# Closest approach in a tin 4d hole

Tin atom, one 4d electron removed, spherically averaged valence shell. I've added an axial ligand field $D(m^2-2)$ per 4d electron and swept $D$ freely; it isn't fitted to any compound.

In panel (a) the dashed lines cross near $D=0.57$ eV. The teal curves are closest much further left, almost at the right-hand pair of black dots. Why there?

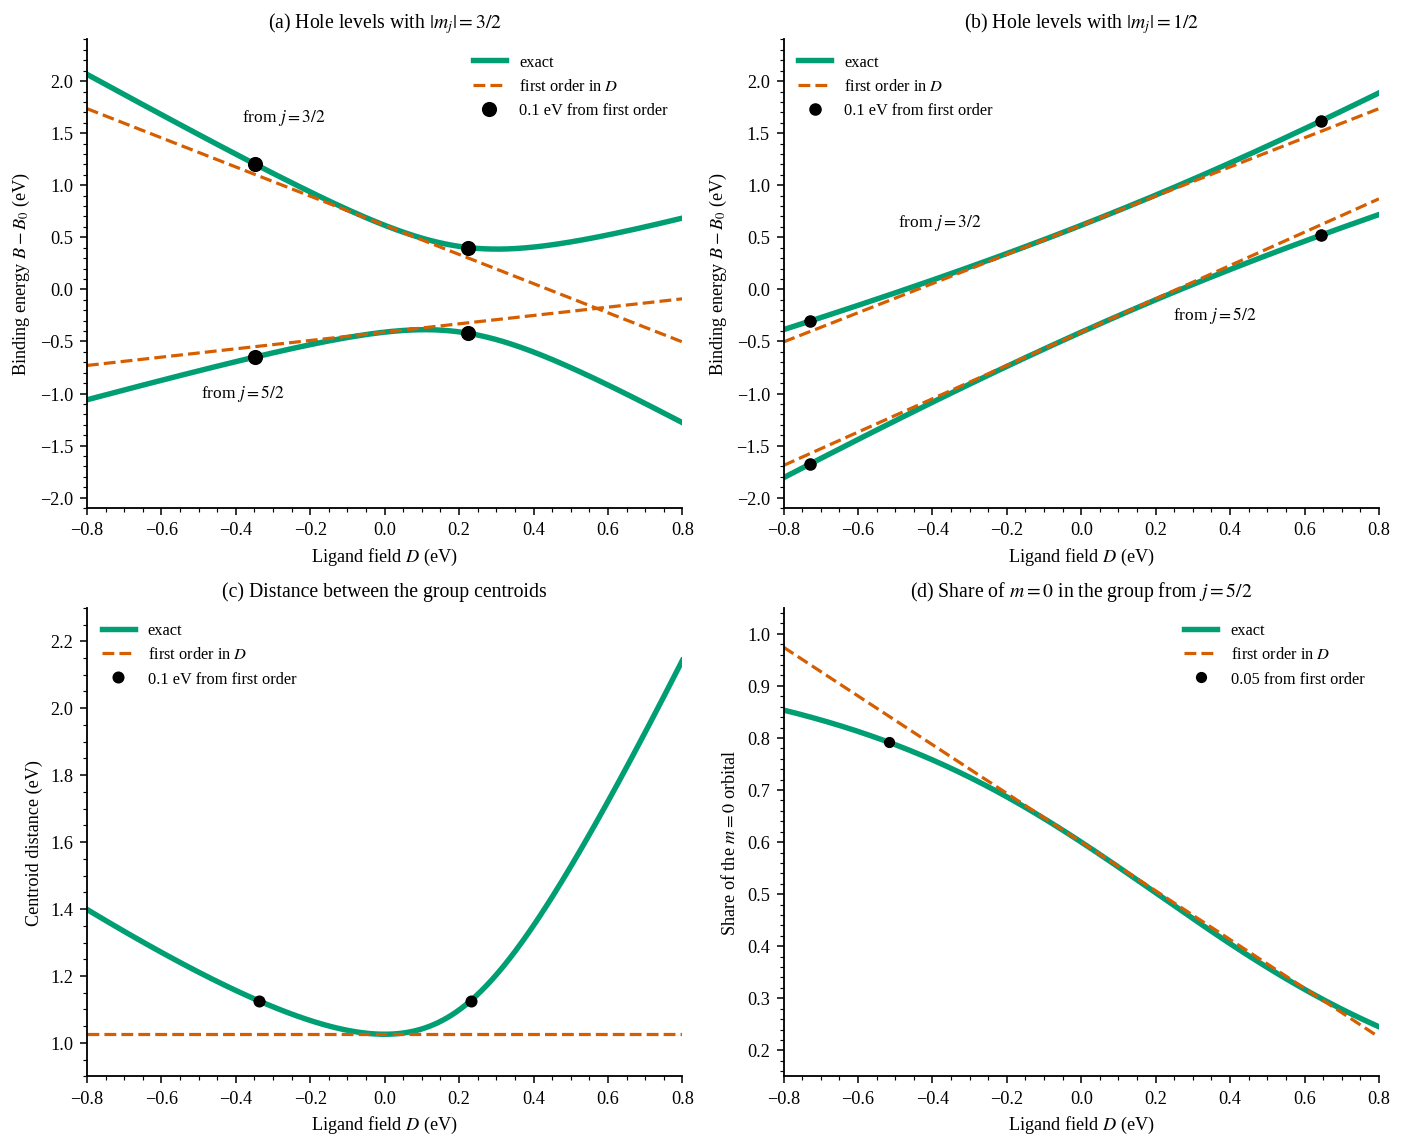

Idea: think in orbital and spin instead of $j$. Two states make $m_j=3/2$: $m=2$ with spin down, and $m=1$ with spin up. With spin-orbit constant $\zeta$, their electron energies before mixing are $-\zeta+2D$ and $\zeta/2-D$. These meet at $D=\zeta/2$. Spin-orbit coupling also mixes the two states, with strength $\zeta$, so at the meeting point they stay $2\zeta$ apart. A hole flips the signs but keeps the gap.

So $\zeta$, which has no axis here, is half the narrowest teal gap. Reading the heights of those two dots and halving their separation, I get $\zeta\approx0.4$ eV.

Test at $D=0$: the unmixed states are $1.5\zeta$ apart, so the gap should be

$$\sqrt{(1.5\zeta)^2+(2\zeta)^2}=2.5\zeta\approx1.0\ \text{eV}.$$

A 3-4-5 triangle! The teal curves at $D=0$ give $0.6-(-0.4)=1.0$ eV. It holds.